# Limits and scaling of c(2×2) and (2×1) order

## Model and dimensions

Adatoms occupy a periodic $L\times L$ square lattice, with $L\ge4$ even, $N=L^2$ sites and occupations $n_i=0,1$. The energy is

$$H=w_1\sum_{\text{first}}n_in_j+w_2\sum_{\text{second}}n_in_j ,\qquad w_1,w_2>0 .$$

Each first-neighbour (edge) and second-neighbour (diagonal) pair counts once, and more distant pairs do not interact. The binding energy of an isolated adatom is absorbed into the chemical potential. Write the coverage as $\theta=\tfrac12+\delta$, the mean energy per site as $e$, and $\beta=1/k_BT$.

> **Predict.** How many dimensionless parameters control a large lattice?

Three. Multiplying $w_1$, $w_2$ and $k_BT$ by a common factor leaves the Boltzmann weights unchanged, so

$$e=w_1\,\Phi(r,t,\delta),\qquad r=\frac{w_2}{w_1},\qquad t=\frac{k_BT}{w_1}.$$

At $t=0$ and $\delta=0$, a boundary between two orders is therefore a fixed value of $r$.

## The ground-state boundary

In c(2×2), the checkerboard, each adatom has four occupied second neighbours and no occupied first neighbour. In (2×1), filled rows alternate with empty ones, and each adatom has two occupied first neighbours and no occupied second neighbour. Halving once for shared pairs and once for the coverage gives

$$e_{c(2\times2)}=w_2,\qquad e_{(2\times1)}=w_1/2 .$$

> **Predict.** These cross at $r=1/2$. Can a third arrangement lie below both?

Divide the lattice into its $N$ elementary squares, or plaquettes. An edge belongs to two plaquettes and a diagonal to one, so $H$ is a sum of plaquette energies $\varepsilon$ that count $w_1/2$ per occupied edge and $w_2$ per occupied diagonal. Let $\nu$ be the number of occupied corners, and define $\mu_0=2(w_1+w_2)$.

| Plaquette | $\nu$ | $\varepsilon$ | $\varepsilon-\mu_0(\nu-2)/4$ |
|---|---|---|---|
| empty | 0 | $0$ | $w_1+w_2$ |
| one atom | 1 | $0$ | $(w_1+w_2)/2$ |
| edge pair | 2 | $w_1/2$ | $w_1/2$ |
| diagonal pair | 2 | $w_2$ | $w_2$ |
| three atoms | 3 | $w_1+w_2$ | $(w_1+w_2)/2$ |
| full | 4 | $2(w_1+w_2)$ | $w_1+w_2$ |

Introduce

$$m=\min(w_2,w_1/2),\qquad g=|w_1-2w_2|,\qquad \Delta=2(w_1+w_2-2m)=w_1+g .$$

Each entry in the last column is at least $m+\Delta|\nu-2|/4$. Over the lattice, $\nu-2$ averages to $4\delta$, so $|\nu-2|$ averages to at least $4|\delta|$. Every arrangement therefore obeys

$$e\ge m+\mu_0\delta+\Delta|\delta| . \tag{1}$$

At $\delta=0$ the lower of the two ordered structures attains this bound. **The ground state is c(2×2) for $w_2<w_1/2$ and (2×1) for $w_2>w_1/2$.**

For $r\ne1/2$, equality at $\delta=0$ requires every plaquette to hold the cheaper pair. One plaquette then fixes its neighbours, so the ground state is unique up to translation and rotation. At $r=1/2$ both pairs cost the same. Any stack of rows that each alternate between filled and empty sites then attains the bound, which gives at least $2^L$ ground states.

## Small and large coverage offsets

> **Predict.** Is the leading correction in $\delta$ linear or quadratic?

Take a square sublattice of twice the lattice spacing, lying on filled sites or on empty ones. Its $N/4$ sites do not interact with each other. Removing an atom from it saves $4w_2$ in c(2×2) and $2w_1$ in (2×1), which for the stable structure is $\mu_0-\Delta$. Adding an atom costs $4w_1$ or $2w_1+4w_2$, which is $\mu_0+\Delta$.

Hence (1) is attained for $|\delta|\le1/4$: the correction is piecewise linear, with a cusp at $\delta=0$. At $T=0$, half coverage persists for chemical potentials within $\mu_0\pm\Delta$.

For larger offsets, substitute $s_i=2n_i-1$:

$$H=\frac{N(w_1+w_2)}{2}+\mu_0N\delta+\frac{w_1}{4}\sum_{\text{first}}s_is_j+\frac{w_2}{4}\sum_{\text{second}}s_is_j . \tag{2}$$

Reversing all $s_i$ shows that $e(\delta)-e(-\delta)=2\mu_0\delta$. For $\delta\le-1/4$ the atoms fit on one such sublattice and the ground-state energy is zero. For $\delta\ge1/4$ it is therefore $2\mu_0\delta$.

## Small and large repulsion ratios

> **Predict.** Does the same repulsion set the ground-state energy and the defect cost $\Delta$?

For $r\ll1$, $m=w_2$ while $\Delta=2w_1(1-r)$, with relative correction $-r$. For $r\gg1$, $m=w_1/2$ while $\Delta=2w_2$, with no correction. In both limits the weaker repulsion sets the energy and the stronger one sets the defect cost. The branches meet at $r=1/2$, where $\Delta$ takes its minimum, $w_1$.

## Low temperature

Fix the chemical potential at $\mu_0$. By (2), the thermal weights are then symmetric under reversal of all $s_i$, and the mean coverage is one half.

> **Predict.** A single defect still costs $w_1$ at the boundary. Which excitation reveals the degeneracy there?

Choose a lattice line along which filled and empty sites alternate, and reverse $\ell$ consecutive occupations. By (2), reversing the sign of a pair changes the energy by $\pm w_1/2$ or $\pm w_2/2$. The two end pairs cost $w_1$ together. The $2\ell$ side pairs and $4\ell$ diagonal pairs cost $\ell(w_1-2w_2)$ in c(2×2) and the opposite in (2×1). In the stable structure, $H-\mu_0N\delta$ rises by

$$E_\ell=w_1+\ell g .$$

Lengthening a segment thus becomes free at the boundary.

Now take as a premise that one long line fluctuates while all other sites stay frozen. With $u=e^{-\beta w_1}$ and $z=e^{-\beta g}$, its transfer matrix in the states (unchanged, reversed) and the larger eigenvalue are

$$M=\begin{pmatrix}1&\sqrt{uz}\\ \sqrt{uz}&z\end{pmatrix},\qquad \Lambda=\frac{1+z}{2}+\sqrt{\frac{(1-z)^2}{4}+uz}.$$

The reversed fraction $f=z\,\partial_z\ln\Lambda$ is

$$f=\frac12\left(1-\frac{\eta}{\sqrt{1+\eta^2}}\right),\qquad \eta=e^{\beta w_1/2}\sinh\frac{\beta g}{2}. \tag{3}$$

Its limits are

$$f=\frac1{4\eta^2}-\frac3{16\eta^4}+\dots\quad(\eta\gg1),\qquad f=\frac12-\frac\eta2+\frac{\eta^3}{4}+\dots\quad(\eta\ll1).$$

> **Predict.** At small $t$, how many crossovers does the line pass as $g$ falls to zero?

Two. The term $1/(4\eta^2)=uz/(1-z)^2$ equals $\sum_\ell\ell e^{-\beta E_\ell}$, so it describes dilute segments of mean length $1/(1-z)$. For $g\gg k_BT$ it is $e^{-\beta\Delta}(1+2z+\dots)$, dominated by single sites. For $g\ll k_BT$ it is $u(\beta g)^{-2}[1-(\beta g)^2/12+\dots]$, dominated by long segments. The first crossover is therefore at $g\approx k_BT$.

The second is at $\eta=1$, where the segments cease to be dilute. Since $g=2w_1|r-\tfrac12|$, it lies at

$$\left|r-\tfrac12\right|_\times=t\,\operatorname{arsinh}e^{-1/(2t)}=t\,e^{-1/(2t)}\left(1-\tfrac16e^{-1/t}+\dots\right).$$

At fixed $g$, the same condition defines a crossover temperature $T_\times$ of the line. With $y=w_1/(2k_BT_\times)$ it reads $\sinh(yg/w_1)=e^{-y}$. For $g\ll w_1$ this becomes $ye^y=w_1/g$, so $T_\times$ vanishes as the inverse logarithm of $w_1/g$.

## High temperature

> **Predict.** Does $r=1/2$ still matter when $t\gg\max(1,r)$?

Release all sites and expand the weights from (2) to first order in $\beta$. A pair with repulsion $w$ has $\langle s_is_j\rangle=-\beta w/4$, and other pairs are uncorrelated at this order. With two pairs of each kind per site,

$$e=\frac{w_1+w_2}{2}-\frac{w_1^2+w_2^2}{8k_BT}+O(\beta^2).$$

Define $S(\mathbf q)=N^{-1}\langle|\sum_js_je^{i\mathbf q\cdot\mathbf R_j}|^2\rangle$, with positions $\mathbf R_j$ in lattice spacings. At the wavevectors of c(2×2) and (2×1), respectively,

$$S(\pi,\pi)=1+\beta(w_1-w_2),\qquad S(\pi,0)=1+\beta w_2 .$$

Their first-order difference, $\beta(w_1-2w_2)$, changes sign at the ground-state boundary.

## Numbers for a model of Se on Ni(100)

Represent Se on Ni(100) by this lattice of equivalent sites, with an assumed $w_1$ of 0.25 eV. The results below belong to the model.

> **Predict.** If the two repulsions scale with distance as $R^{-p}$, which exponents favour c(2×2)?

Second neighbours are $\sqrt2$ times farther apart, so $r=2^{-p/2}$ and c(2×2) requires $p>2$. Case A takes an assumed exponent of 3. Case B takes an assumed $w_2$ of 0.12 eV. The boundary lies at $w_2$ = 125 meV.

| Quantity | Case A | Case B |
|---|---|---|
| $r$ | 0.354 | 0.480 |
| ground-state energy per site $m$ (meV) | 88.4 | 120 |
| $g$ (meV) | 73.2 | 10 |
| $\Delta$ (meV) | 323 | 260 |
| mean segment length at 300 K (sites) | 1.06 | 3.12 |
| $f$ at 300 K, from (3) | 4.20 × 10⁻⁶ | 4.16 × 10⁻⁴ |
| $f$ at 600 K, from (3) | 0.00333 | 0.132 |
| $T_\times$ of the line (K) | 1310 | 615 |

Both cases have a c(2×2) ground state. At 300 K both have dilute segments, but $g>k_BT$ in case A and $g<k_BT$ in case B, so they lie on opposite sides of the first crossover. The half-width $|r-\tfrac12|_\times$ grows from 8.22 × 10⁻⁴ at 300 K to 0.0184 at 600 K. At the higher temperature case A remains dilute, with $\eta$ = 8.62, while case B is close to the second crossover, with $\eta$ = 1.09.

Compared with its two dilute limits at 300 K and $w_1$ = 0.25 eV, the reversed fraction (3) follows the single-site form $e^{-\beta\Delta}$ for $g$ well above $k_BT$ = 25.9 meV, and the long-segment form $u(\beta g)^{-2}$ between the two crossovers. Case A lies near the first form and case B near the second. Below $g$ = 0.41 meV, where $\eta=1$, the segments are no longer dilute and $f$ levels off towards $1/2$.

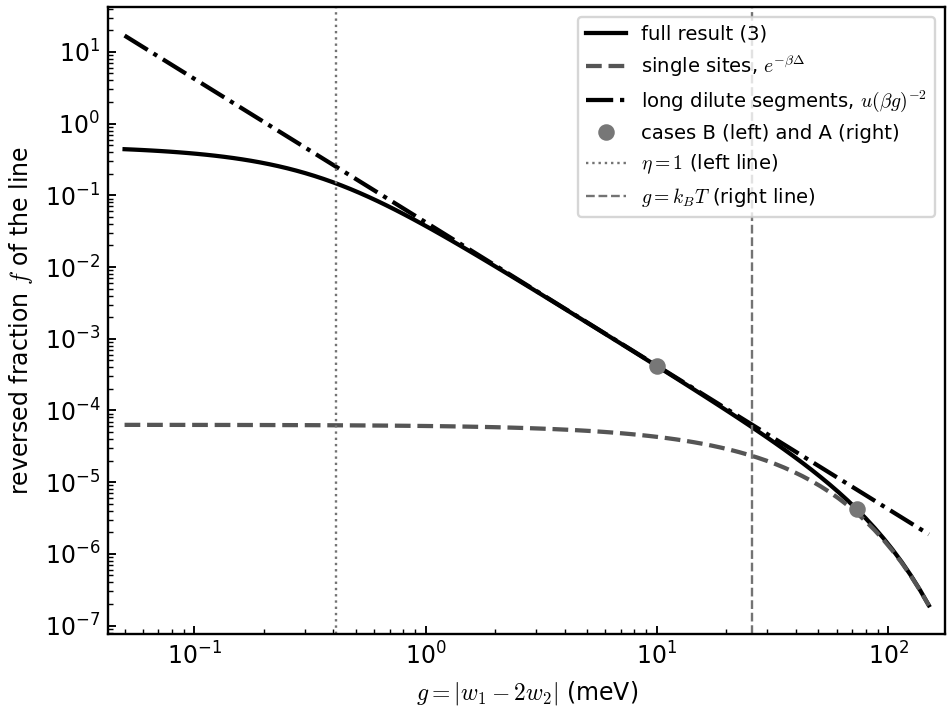

